# Drain turn-on voltage of an unselected floating-gate cell

## 1. Cell, conventions, premises

The cell is an n-channel transistor with a floating gate between channel and control gate. In a NOR array its drain is tied to the bit line. When another cell on that bit line is selected, this cell has a grounded control gate and a biased drain. The task is to find the drain voltage at which it turns on.

**Voltages.** Source and body are grounded, and all potentials are measured from them.

- $V_G$: control-gate voltage
- $V_D\ge 0$: drain voltage
- $V_F$: floating-gate potential

**Capacitances.** $C_{PP}$ couples the floating gate to the control gate, $C_D$ to the drain and $C_S$ to the source. All three are positive constants.

**Charges.** $Q$ is the net charge on the floating gate; stored electrons make it more negative. $Q_b$ is the part of this charge that sits on the face toward channel and body.

**Two thresholds.**

- $V_t$ is the floating-gate potential at which the source end of the channel reaches the onset of inversion. The cell is called on when $V_F\ge V_t$.
- $V_T$ is the control-gate voltage at which $V_F=V_t$ in the limit $V_D\to 0$. It is the low-drain-bias threshold of the cell.

**Premises.**

1. $Q$ is constant during the bias changes considered: no charge enters or leaves the floating gate.
2. Intrinsic barrier lowering is neglected: $V_t$ does not depend on $V_D$.
3. Up to turn-on, the charge facing the channel depends on the floating-gate potential alone, $Q_b=Q_b(V_F)$. This function is continuous and nondecreasing.
4. For $V_F>V_t$ the facing charge is at least $Q_b(V_t)$, at any drain voltage considered.
5. Junction breakdown and other current paths that bypass the channel barrier are excluded.
6. $V_T>0$.

Premise 3 does not require a constant capacitance to the body. The surface may pass from accumulation to depletion during the sweep.

## 2. Charge balance on the floating gate

A linear capacitor $C_i$ between the floating gate and an electrode at $V_i$ puts the charge $C_i(V_F-V_i)$ on the floating gate. Adding all faces, with the source at zero, gives

$$
C_{PP}(V_F-V_G)+C_D(V_F-V_D)+C_SV_F+Q_b(V_F)=Q .
$$

Collect the terms that contain $V_F$ in one function:

$$
F(V)=C_\Sigma V+Q_b(V),\qquad C_\Sigma=C_{PP}+C_D+C_S .
$$

The balance then reads

$$
F(V_F)=Q+C_{PP}V_G+C_DV_D . \tag{1}
$$

Constant built-in offsets in the three linear capacitors would add one constant to equation (1). That constant can be absorbed in $Q$, and it cancels below because $Q$ is eliminated.

**Monotonicity.** For $V_2>V_1$ with both at or below $V_t$,

$$
F(V_2)-F(V_1)=C_\Sigma(V_2-V_1)+Q_b(V_2)-Q_b(V_1)>0 ,
$$

since the first term is positive and the difference of facing charges is not negative. So $F$ is strictly increasing up to $V_t$. It is also continuous there and tends to $-\infty$ as $V\to-\infty$, because $C_\Sigma V$ does so while $Q_b(V)\le Q_b(V_t)$.

## 3. What the low-bias threshold says about the charge

At the threshold measurement $V_G=V_T$, $V_D\to0$ and $V_F=V_t$. Equation (1) becomes

$$
F(V_t)=Q+C_{PP}V_T . \tag{2}
$$

Solved for the threshold,

$$
V_T=\frac{F(V_t)-Q}{C_{PP}} .
$$

More negative $Q$ means larger $V_T$, which is the programmed direction. Equation (2) also replaces the two quantities $Q$ and $F(V_t)$ by the one measurable combination

$$
F(V_t)-Q=C_{PP}V_T .
$$

## 4. Turn-on criterion at any gate and drain bias

Claim: the cell is on if and only if

$$
C_{PP}V_G+C_DV_D\ \ge\ C_{PP}V_T . \tag{3}
$$

**Off side.** Let the left side of (3) be smaller than the right side. By (1) and (2), the charge balance demands

$$
F(V_F)=Q+C_{PP}V_G+C_DV_D<Q+C_{PP}V_T=F(V_t).
$$

The continuity, monotonicity and lower limit of $F$ give exactly one solution in the range $V_F<V_t$. A solution with $V_F>V_t$ is impossible: there the linear part exceeds $C_\Sigma V_t$ and, by premise 4, the facing charge is at least $Q_b(V_t)$, so the sum would exceed $F(V_t)$. The value $V_F=V_t$ is excluded by the strict inequality. The cell is off.

**On side.** Let (3) hold with equality. Then $V_F=V_t$ satisfies the balance. A lower potential gives too small a sum by monotonicity, and a higher one too large a sum by premise 4. The cell is at the edge of turn-on.

Let (3) hold with the strict sign. The balance now needs a sum larger than $F(V_t)$. Every $V_F\le V_t$ gives at most $F(V_t)$, so the floating gate must lie above $V_t$. The cell is on.

The boundary in the plane of $V_D$ and $V_G$ is therefore a straight line. Read as a threshold under drain bias, it is

$$
V_T(V_D)=V_T-\frac{C_D}{C_{PP}}\,V_D . \tag{4}
$$

The line is straight although $Q_b$ may be nonlinear. Along it $V_F$ stays at $V_t$, so $Q_b$ stays at $Q_b(V_t)$, and a constant cannot bend the line.

## 5. Result for a grounded control gate

Set $V_G=0$ in (3). The cell is on if and only if $C_DV_D\ge C_{PP}V_T$. The drain turn-on voltage is

$$
\boxed{\,V_{D,\mathrm{on}}=\frac{C_{PP}}{C_D}\,V_T\,} \tag{5}
$$

**Role of the sign of $V_T$.** With $V_T>0$ the criterion fails at $V_D=0$, so the cell starts off and turns on at a positive drain voltage. With $V_T\le0$ the criterion would already hold at $V_D=0$, and there would be no turn-on by the drain to compute.

**Role of the stored charge.** Insert (2) in (5):

$$
V_{D,\mathrm{on}}=\frac{F(V_t)-Q}{C_D},\qquad
\frac{\partial V_{D,\mathrm{on}}}{\partial Q}=-\frac1{C_D}.
$$

Adding electrons raises the drain turn-on voltage. For a threshold shift $\Delta V_T$ at fixed capacitances, the shift of the drain turn-on voltage is $(C_{PP}/C_D)\,\Delta V_T$.

## 6. Second route: two sweeps over the same potentials

Assume in addition that $Q_b$ is piecewise differentiable, with $C_b(V)=dQ_b/dV$. Let $V_0$ be the floating-gate potential with all terminals grounded. From (1), $F(V_0)=Q$, and $V_T>0$ gives $V_0<V_t$.

Raise the control gate from 0 to $V_T$ at zero drain bias. Differentiating (1),

$$
\bigl[C_\Sigma+C_b(V_F)\bigr]\,dV_F=C_{PP}\,dV_G .
$$

Now start again from $V_0$ and raise the drain at grounded control gate:

$$
\bigl[C_\Sigma+C_b(V_F)\bigr]\,dV_F=C_D\,dV_D .
$$

Both sweeps carry the floating gate from $V_0$ to $V_t$. Integration gives

$$
C_{PP}V_T=\int_{V_0}^{V_t}\bigl[C_\Sigma+C_b(V)\bigr]dV=C_DV_{D,\mathrm{on}} . \tag{6}
$$

The integral equals $F(V_t)-F(V_0)$. By (1), this is the charge that would have to be added to the floating gate, with all terminals grounded, to bring it from $V_0$ to $V_t$. In each sweep the product of the final electrode voltage and its coupling capacitance equals this integral, so the two voltages are in the inverse ratio of those capacitances. This is equation (5) again.

## 7. Special case: constant body capacitance

Let $Q_b(V)=C_BV$ with constant $C_B$, and write $C_{\mathrm{tot}}=C_\Sigma+C_B$. Equation (1) can then be solved explicitly:

$$
V_F=\frac{C_{PP}V_G+C_DV_D+Q}{C_{\mathrm{tot}}}
=\alpha_GV_G+\alpha_DV_D+\frac{Q}{C_{\mathrm{tot}}},
$$

with the coupling ratios $\alpha_G=C_{PP}/C_{\mathrm{tot}}$ and $\alpha_D=C_D/C_{\mathrm{tot}}$. Equation (2) gives $Q=C_{\mathrm{tot}}V_t-C_{PP}V_T$. At $V_G=0$,

$$
V_F=V_t-\alpha_GV_T+\alpha_DV_D .
$$

Setting $V_F=V_t$ yields

$$
V_{D,\mathrm{on}}=\frac{\alpha_G}{\alpha_D}V_T=\frac{C_{PP}}{C_D}V_T .
$$

The total capacitance cancels. It sets how far the floating gate moves per volt, but it does so equally for both electrodes.

## 8. Two changes of premise

**Threshold read at finite drain bias.** Let the threshold $V_{T,r}$ be read at a drain voltage $V_r$ instead of in the limit of zero drain bias. The reading is a point on the line (4), so

$$
C_{PP}V_T=C_{PP}V_{T,r}+C_DV_r .
$$

Dividing by $C_D$ and using (5),

$$
V_{D,\mathrm{on}}=V_r+\frac{C_{PP}}{C_D}V_{T,r}.
$$

The term $V_r$ restores the coupling that was already present during the reading.

**Barrier lowering restored.** Replace premise 2 by a linear law: the floating-gate threshold at drain voltage $V_D$ is $V_t-\sigma V_D$ with constant $\sigma>0$. Keep the facing charge a function of $V_F$ alone up to turn-on. At $V_G=0$ the turn-on equation is

$$
F(V_t-\sigma V_D)=Q+C_DV_D .
$$

Eliminate $Q$ with (2), which still holds in the limit $V_D\to0$:

$$
C_{PP}V_T-C_DV_D=F(V_t)-F(V_t-\sigma V_D). \tag{7}
$$

The left side falls from $C_{PP}V_T$ to zero as $V_D$ rises from zero to the value (5). The right side starts at zero and increases strictly. They cross once, at a drain voltage below (5). Under this law, equation (5) is thus an upper bound.

For constant body capacitance the right side of (7) is $C_{\mathrm{tot}}\sigma V_D$, and the crossing is at

$$
V_{D,\mathrm{on}}^{(\sigma)}=\frac{C_{PP}V_T}{C_D+\sigma C_{\mathrm{tot}}} .
$$

It reduces to (5) for $\sigma\to0$.

## 9. Numerical illustration: programmed NOR cell

**Data.** The cell is programmed to $V_T$ = 6 V. Its control gate, source and body are grounded. The bit line is at 5 V. The capacitances enter as ratios to $C_{PP}$, for which the model assumes

- $r_D=C_D/C_{PP}$ = 0.2
- $r_S=C_S/C_{PP}$ = 0.2

**Turn-on voltage.** Equation (5) gives

$$
V_{D,\mathrm{on}}=\frac{V_T}{r_D},
$$

which is 30 V. The bit-line voltage is below this value, so the cell stays off. By equation (4), its control-gate threshold at this drain bias is 5 V.

**Floating-gate potentials.** To follow the potential itself, a law for $Q_b$ is needed. Take a uniformly doped p-type body without fixed oxide charge, a gate oxide of capacitance $C_{ox}$ and area $A$, and the depletion approximation. Let $\psi$ be the surface potential, $V_{FB}$ the flat-band voltage, $N_A$ the acceptor density, $\varepsilon_s$ the permittivity of the body and $q$ the elementary charge. In depletion,

$$
Q_b=A\sqrt{2\varepsilon_s qN_A\psi}=C_{ox}\sqrt{\Gamma\psi},\qquad
\Gamma=\frac{2\varepsilon_s qN_AA^2}{C_{ox}^2},
$$

$$
V_F-V_{FB}=\psi+\sqrt{\Gamma\psi}.
$$

With $u=V_F-V_{FB}\ge0$, the second relation is quadratic in $\sqrt\psi$. Its nonnegative root gives

$$
Q_b=C_{ox}\left(\sqrt{\Gamma u+\tfrac{\Gamma^2}{4}}-\tfrac{\Gamma}{2}\right).
$$

For $u<0$ the surface is in accumulation. The model sets $\psi=0$ there, so $Q_b=C_{ox}u$. The two branches join continuously, and both increase with $u$, as premise 3 requires.

The assumed parameters are $r_{ox}=C_{ox}/C_{PP}$ = 0.5, $V_{FB}$ = −0.9 V, $\Gamma$ = 0.4 V, and a surface potential $\psi_t$ = 0.8 V at the onset of inversion. The floating-gate threshold is

$$
V_t=V_{FB}+\psi_t+\sqrt{\Gamma\psi_t},
$$

or 0.466 V. Equation (2), divided by $C_{PP}$, gives the stored charge:

$$
\frac{Q}{C_{PP}}=(1+r_D+r_S)V_t+r_{ox}\sqrt{\Gamma\psi_t}-V_T ,
$$

or −5.07 V. The negative sign means stored electrons.

In accumulation, equation (1) with $V_G=0$ is linear and has the solution

$$
V_F=\frac{Q/C_{PP}+r_{ox}V_{FB}+r_DV_D}{1+r_D+r_S+r_{ox}} .
$$

At $V_D=0$ and at the bit-line voltage it gives potentials below $V_{FB}$, so the accumulation branch applies to both. At $V_{D,\mathrm{on}}$ the floating gate is at $V_t$.

| $V_D$ (V) | $V_F$ (V) | Control-gate threshold at this $V_D$ (V) |
|---|---|---|
| 0 | −2.90 | 6 |
| 5 | −2.38 | 5 |
| 30 | 0.466 | 0 |

The surface passes from accumulation to the onset of inversion between the last two rows, and the body capacitance changes on the way. The turn-on voltage does not depend on that change, as equation (6) shows. The value 30 V is the model's, under the stated premises of constant stored charge, no barrier lowering and no junction breakdown.

Does a different body capacitance shift the drain turn-on voltage? The figure shows $V_F$ against $V_D$ at grounded control gate for three values of $r_{ox}$, with $V_T$ = 6 V, $r_D$ = 0.2, $r_S$ = 0.2, $V_{FB}$ = −0.9 V, $\Gamma$ = 0.4 V and $\psi_t$ = 0.8 V held fixed and $Q$ set by equation (2) for each curve. The curves start at different potentials and rise at different rates, but all reach $V_t$ at the same drain voltage, 30 V.

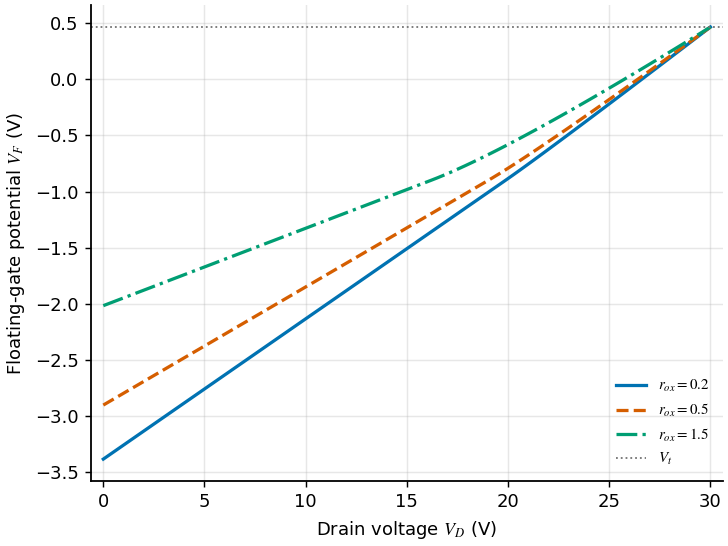

